## Retardation bound on the interstitial diffusion fraction

Let a dopant diffuse through interstitials and vacancies, with a fraction $f$ of its equilibrium diffusivity carried by interstitials. If the two point defects stay in mutual equilibrium, every interstitial gained is paid for in vacancies, and the diffusivity can fall only so far. With $r=D/D^*$ the ratio of the perturbed to the equilibrium diffusivity,

$$
r\ \ge\ 2\sqrt{f(1-f)} .
$$

A ratio $0<r<1$ therefore requires

$$
f\le f_-(r)=\frac{1-\sqrt{1-r^2}}{2}
\qquad\text{or}\qquad
f\ge f_+(r)=\frac{1+\sqrt{1-r^2}}{2}.
$$

Conversely, each $f$ in $[0,1]$ that meets one of these conditions can produce the ratio $r$. Interstitial injection selects the first condition.

### Model and conventions

The system is a model of arsenic in silicon at 1000 °C. Substitutional dopant atoms, of concentration $C_A$, form mobile pairs with interstitials (concentration $C_I$) and vacancies (concentration $C_V$). The premises are as follows.

1. Pairing is in local equilibrium, so the pair concentrations are $K_IC_AC_I$ and $K_VC_AC_V$. The pairs have diffusivities $d_I$ and $d_V$.
2. $C_I$, $C_V$ and the electron density are uniform across the dopant profile, and there is no drift. Temperature and electron density are the same in the perturbed and the reference anneal, so $K_I,K_V,d_I,d_V$ are unchanged.
3. The pairs are dilute: $K_IC_I$ and $K_VC_V$ tend to zero while $d_IK_IC_I$ and $d_VK_VC_V$ stay finite. The total dopant concentration is then $C_A$.
4. Interstitials and vacancies recombine and are generated in pairs, and this reaction is in equilibrium: $C_IC_V=C_I^*C_V^*$. An asterisk marks the reference anneal, in which both defects have their equilibrium concentrations.

The dopant flux is the sum of the two pair fluxes,

$$
J=-\left(d_IK_IC_I+d_VK_VC_V\right)\nabla C_A ,
$$

and the bracket is the diffusivity $D$. Define

$$
S_I=\frac{C_I}{C_I^*},\qquad S_V=\frac{C_V}{C_V^*},\qquad
f=\frac{d_IK_IC_I^*}{D^*},\qquad D^*=d_IK_IC_I^*+d_VK_VC_V^* .
$$

Division of $D$ by $D^*$ and premise 4 give

$$
r=fS_I+(1-f)S_V,\qquad S_IS_V=1,\qquad 0\le f\le1,\quad S_I>0 .
$$

Both derivations start from this line. In both, $S_I$ is constant during the anneal; a later section removes that restriction.

### First derivation: minimum at fixed fraction

Fix $f$ with $0<f<1$, write $S$ for $S_I$, and regard the ratio as a function of $S$:

$$
g(S)=fS+\frac{1-f}{S}.
$$

Its derivatives are

$$
g'(S)=f-\frac{1-f}{S^2},\qquad g''(S)=\frac{2(1-f)}{S^3}>0 .
$$

The function is strictly convex on $S>0$, so its one stationary point is its global minimum. The condition $g'(S)=0$ gives

$$
S_m=\sqrt{\frac{1-f}{f}} .
$$

At this point the two contributions are equal, since

$$
fS_m=\sqrt{f(1-f)}=\frac{1-f}{S_m}.
$$

Their sum is the least possible ratio,

$$
g(S_m)=2\sqrt{f(1-f)} .
$$

A ratio $r$ produced by this dopant thus satisfies $r\ge2\sqrt{f(1-f)}$. Both sides are positive, so squaring preserves the inequality:

$$
r^2\ge4f(1-f)=1-(2f-1)^2 ,
$$

or

$$
(2f-1)^2\ge1-r^2 .
$$

For $r<1$ the right side is positive. Taking square roots gives $|2f-1|\ge\sqrt{1-r^2}$, which splits into $2f-1\le-\sqrt{1-r^2}$ and $2f-1\ge\sqrt{1-r^2}$. These are the two stated conditions.

For the converse, let $f$ satisfy one of them, still with $0<f<1$. Then $r\ge g(S_m)$. The equation $g(S)=r$ is the quadratic $fS^2-rS+(1-f)=0$, whose roots

$$
S_\pm=\frac{r\pm\sqrt{r^2-4f(1-f)}}{2f}
$$

are real. Their sum $r/f$ and product $(1-f)/f$ are positive, so both are positive and each is an admissible supersaturation.

The end values are treated directly. For $f=0$ the ratio is $1/S$, and for $f=1$ it is $S$. Each can take any positive value, in agreement with a lower bound of zero, which is approached but not reached. Both end values satisfy the stated conditions. This completes the first derivation.

### Second derivation: lines and the unit circle

Now fix the supersaturation instead of the fraction. Put

$$
S_I=e^{u},\qquad S_V=e^{-u},\qquad x=2f-1 ,
$$

with $u$ real and $-1\le x\le1$. Since $f=(1+x)/2$ and $1-f=(1-x)/2$,

$$
r=\frac{1+x}{2}e^{u}+\frac{1-x}{2}e^{-u}=\cosh u+x\sinh u .
$$

For one value of $u$ this is a straight line in the plane with coordinates $(x,r)$. Division by $\cosh u$ gives

$$
-x\tanh u+\frac{r}{\cosh u}=1 .
$$

The left side is the scalar product of the point $(x,r)$ with the vector

$$
\mathbf n=\left(-\tanh u,\ \frac1{\cosh u}\right),\qquad
|\mathbf n|^2=\tanh^2u+\frac1{\cosh^2u}=1 .
$$

The line therefore has unit distance from the origin, whatever the supersaturation: it is a tangent to the unit circle. The Cauchy–Schwarz inequality gives

$$
1=\mathbf n\cdot(x,r)\le|\mathbf n|\sqrt{x^2+r^2}=\sqrt{x^2+r^2} .
$$

No pair of fraction and ratio lies inside the circle. For $r<1$ this means $|x|\ge\sqrt{1-r^2}$, hence

$$
2f-1\le-\sqrt{1-r^2}\qquad\text{or}\qquad2f-1\ge\sqrt{1-r^2},
$$

which are the stated conditions. Read at fixed $x$, the same inequality gives $r\ge\sqrt{1-x^2}=2\sqrt{f(1-f)}$.

The straight lines of fixed supersaturation are compared with the bound $2\sqrt{f(1-f)}$ in a plot of $r$ against $f$, for $S_I=1/2$, $4/5$, $5/4$ and $2$ with $S_IS_V=1$. Each line touches the bound at one fraction and lies above it elsewhere. The lines with $S_I>1$ touch it at $f<1/2$, those with $S_I<1$ at $f>1/2$.

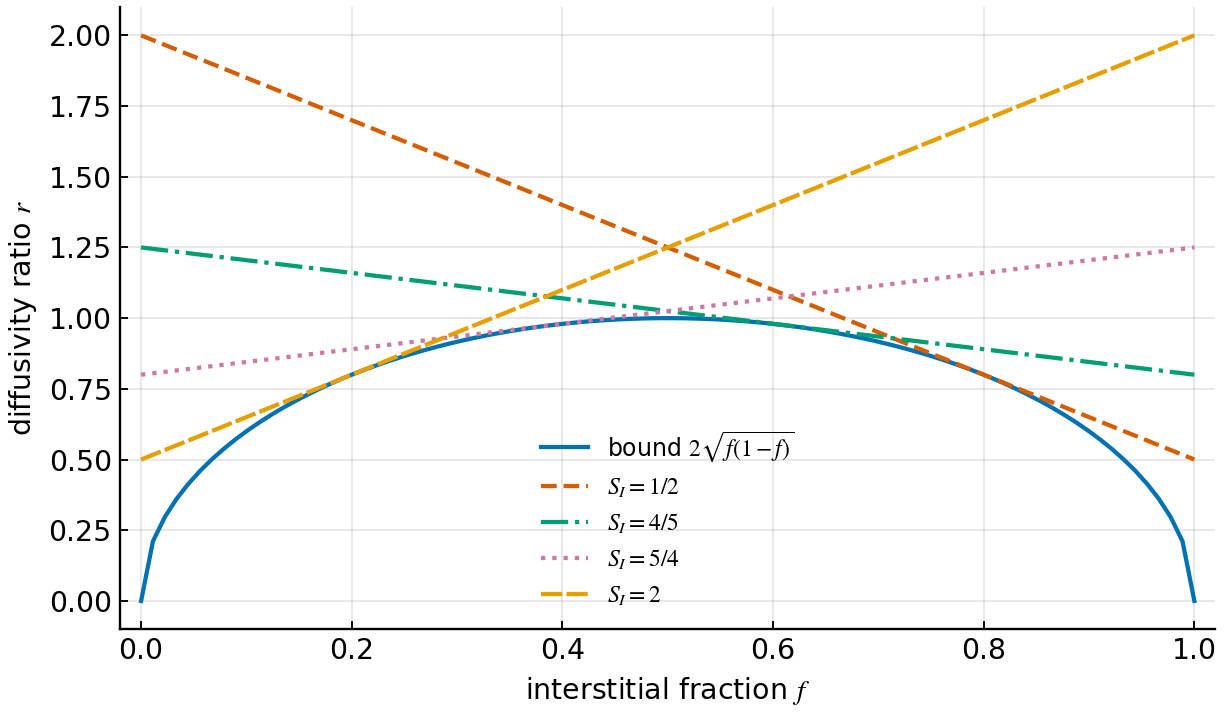

For the converse, take a point with $|x|\le1$, $0<r<1$ and $x^2+r^2\ge1$. As $u$ runs through the real numbers, $\mathbf n$ runs through all vectors $(\cos\theta,\sin\theta)$ with $0<\theta<\pi$. A tangent from the family passes through the point if

$$
h(\theta)=x\cos\theta+r\sin\theta
$$

equals 1 for some such $\theta$. Let $\varphi$ be the polar angle of the point; it lies between $0$ and $\pi$ because $r>0$. Then $h(\varphi)=\sqrt{x^2+r^2}\ge1$.

- If $|x|<1$, the end values $h(0)=x$ and $h(\pi)=-x$ are below 1. By continuity $h=1$ at some angle in $(0,\varphi]$.
- If $x=1$, then $h(\varphi)>1$ and $h(\pi)=-1$, so $h=1$ at an angle between $\varphi$ and $\pi$.
- If $x=-1$, then $h(0)=-1$ and $h(\varphi)>1$, so $h=1$ at an angle between $0$ and $\varphi$.

A supersaturation exists in each case. This completes the second derivation.

### What each route assumes

Both routes assume the four premises of the model, through the linear law for $r$ and the product $S_IS_V=1$. Their mathematical inputs differ.

**The first route** holds $f$ fixed and varies $S_I$ over all positive values. It uses differentiability and convexity in $S_I$. The stationary point exists for $0<f<1$, so the end values need separate treatment. The route supplies the supersaturation $S_m$ at which the bound is reached.

**The second route** holds $S_I$ fixed and treats $f$ and $r$ as coordinates of a point. Its inequality uses the unit length of $\mathbf n$ and the Cauchy–Schwarz inequality. It needs no derivative and no minimum, and it covers $f=0$ and $f=1$ together with the interior. Its converse uses continuity of $h$.

The product condition can be relaxed in one direction. Suppose $S_IS_V=P$ with $P\ge1$, as when injected interstitials have not yet consumed the corresponding vacancies. Then $S_V\ge1/S_I$, and since $1-f\ge0$,

$$
r\ge fS_I+\frac{1-f}{S_I} .
$$

In the first route the right side is $g(S_I)$, so the bound stands. In the second route the scalar product becomes $\mathbf n\cdot(x,r)\ge1$, and the Cauchy–Schwarz inequality again gives $x^2+r^2\ge1$. The exclusion of fractions between $f_-$ and $f_+$ thus needs $S_IS_V\ge1$, while the converse as derived uses equality.

### Injection selects the lower condition

Interstitial injection means $S_I>1$. Subtracting 1 from the ratio and factoring gives

$$
r-1=\frac{(S_I-1)\,\bigl[fS_I-(1-f)\bigr]}{S_I} .
$$

For $S_I>1$ the sign of $r-1$ is that of the square bracket. Retardation therefore requires

$$
f<\frac{1}{1+S_I}<\frac12 .
$$

Since $f_+>1/2$ for $r<1$, the upper condition is excluded, and $f\le f_-(r)$ remains. Each $f$ in this range can be realised with injection: for $f>0$ the root $S_+$ is at least $S_m$, which exceeds 1 when $f<1/2$, and for $f=0$ the value $S_I=1/r$ serves.

For fixed $0<f<1/2$ the factored form also gives the window of retardation,

$$
1<S_I<\frac{1-f}{f} .
$$

The minimum lies at the geometric mean of the two ends. Stronger injection beyond the upper end turns retardation into enhancement.

At the limit $f=f_-(r)$ the supersaturation follows from $1-f_-=f_+$ and $4f_-f_+=r^2$:

$$
S_m=\sqrt{\frac{f_+}{f_-}}=\frac{2f_+}{r}=\frac{1+\sqrt{1-r^2}}{r} .
$$

The following table evaluates these formulas.

| $r$ | $f_-$ | $f_+$ | $S_I$ at $f=f_-$ |
|---|---|---|---|
| 0.950 | 0.344 | 0.656 | 1.38 |
| 0.800 | 0.200 | 0.800 | 2 |
| 0.600 | 0.100 | 0.900 | 3 |
| 0.300 | 0.0230 | 0.977 | 6.51 |

### From marker broadening to a limit on the fraction

Consider a planar dopant marker whose concentration vanishes rapidly on both sides, away from any surface. With dose $Q$ and the origin at its centroid, its variance is $V=Q^{-1}\int x^2C_A\,dx$, where $x$ here denotes depth. The diffusion equation and two integrations by parts give

$$
\frac{dV}{dt}=\frac{D}{Q}\int x^2\frac{\partial^2C_A}{\partial x^2}\,dx=2D .
$$

The centroid stays fixed by the same argument. For equal anneal times the ratio of the variance increases is therefore $r$, if $D$ is constant.

Take the following readings for the model arsenic marker after 3600 s at 1000 °C. The variance grows by 720 nm² in the reference anneal and by 612 nm² under interstitial injection. The diffusivities are 1.00 × 10⁻¹⁵ cm²/s and 8.50 × 10⁻¹⁶ cm²/s, and their ratio is $r=$ 0.850. The limits are $f_-=$ 0.237 and $f_+=$ 0.763. Because interstitials are injected, the model dopant has $f\le$ 0.237.

The limit $f_-(r)$ increases with $r$. If the ratio is known to within ±0.03, the safe limit belongs to the upper end of the interval, $r=$ 0.880, and is $f\le$ 0.263.

A known supersaturation replaces the limit by a value. Solving the linear law for $f$ gives

$$
f=\frac{rS_I-1}{S_I^2-1} .
$$

For an assumed $S_I=$ 3 the reading $r=$ 0.850 gives $f=$ 0.194, which lies below $f_-$. The condition $f\ge0$ also yields $S_I\ge1/r=$ 1.18, a lower limit on the injected supersaturation that needs no knowledge of $f$.

In the opposite direction, let the model dopant have an assumed fraction $f=$ 0.15. Its smallest ratio is 0.714, at $S_I=$ 2.38, and retardation ends at $S_I=$ 5.67. The reading $r=$ 0.850 is produced by two supersaturations, 1.30 and 4.37. The ratio alone does not distinguish them.

### Time-dependent injection

Let $S_I$ vary during an anneal of duration $t_a$, with premises 1 to 4 satisfied at each instant. Integrating $dV/dt=2D$ shows that the measured ratio is the time average

$$
\bar r=f\langle S_I\rangle+(1-f)\langle S_V\rangle .
$$

The averages do not in general have unit product. From $S_IS_V=1$ and the Cauchy–Schwarz inequality,

$$
1=\left\langle\sqrt{S_I}\sqrt{S_V}\right\rangle^2\le\langle S_I\rangle\langle S_V\rangle .
$$

The bound survives. At each instant $r(t)\ge2\sqrt{f(1-f)}$, and the right side is constant, so $\bar r$ obeys the same inequality. The lower condition is also retained under injection: if $f\ge1/2$ and $S_I(t)\ge1$ throughout, the factored form gives $r(t)\ge1$ and hence $\bar r\ge1$. A measured $\bar r<1$ thus implies $f\le f_-(\bar r)$.

As a model, take a decaying injection $S_I=1+a\,e^{-t/\tau}$. Direct integration gives

$$
\langle S_I\rangle=1+\frac{a\tau}{t_a}\left(1-e^{-t_a/\tau}\right),\qquad
\langle S_V\rangle=\frac{\tau}{t_a}\ln\frac{e^{t_a/\tau}+a}{1+a} .
$$

For assumed values $a=$ 5 and $\tau=$ 1800 s, with $t_a=$ 3600 s, the averages are 3.16 and 0.363, with product 1.15. For $f=$ 0.15 the measured ratio would be $\bar r=$ 0.782. An observer who knows this ratio and the fact of injection infers $f\le$ 0.189, which the fraction put into the model satisfies.

### Problems

**1. Vacancy injection.** A second model dopant shows the same ratio $r=$ 0.850, but with $S_V>1$ and $S_IS_V=1$. Find the limit on $f$.

*Solution.* The law for $r$ is unchanged when $S_I$ and $S_V$ are exchanged together with $f$ and $1-f$. The result for interstitial injection therefore applies to the vacancy fraction: $1-f\le f_-(r)$. Hence $f\ge1-f_-(r)=f_+(r)=$ 0.763.

**2. A depleted product.** Let $S_IS_V=P$ with a constant $P<1$. Find the lower bound on $r$, and the conditions on $f$ for $r=$ 0.850 and an assumed $P=$ 0.9.

*Solution.* The ratio is $fS_I+P(1-f)/S_I$. For $0<f<1$ its derivative vanishes at $S_I=\sqrt{P(1-f)/f}$, where it has the value $2\sqrt{Pf(1-f)}$. The earlier algebra applies with $r$ replaced by $r/\sqrt P$, provided $r<\sqrt P$. The conditions are $f\le$ 0.278 or $f\ge$ 0.722. The excluded interval is narrower than for $P=1$. For $r\ge\sqrt P$ no fraction is excluded.

**3. Sensitivity of the limit.** Find $df_-/dr$ and decide whether linear error propagation from $r$ to $r+\delta$, with $\delta>0$ and $r+\delta<1$, gives a safe upper limit on $f$.

*Solution.* Differentiation gives

$$
\frac{df_-}{dr}=\frac{r}{2\sqrt{1-r^2}},\qquad
\frac{d^2f_-}{dr^2}=\frac{1}{2(1-r^2)^{3/2}}>0 .
$$

The function is convex, so its tangent lies below it and the linear estimate is too small. At $r=$ 0.850 and $\delta=$ 0.03 the linear estimate is 0.261, whereas direct evaluation gives 0.263. The latter is the safe limit.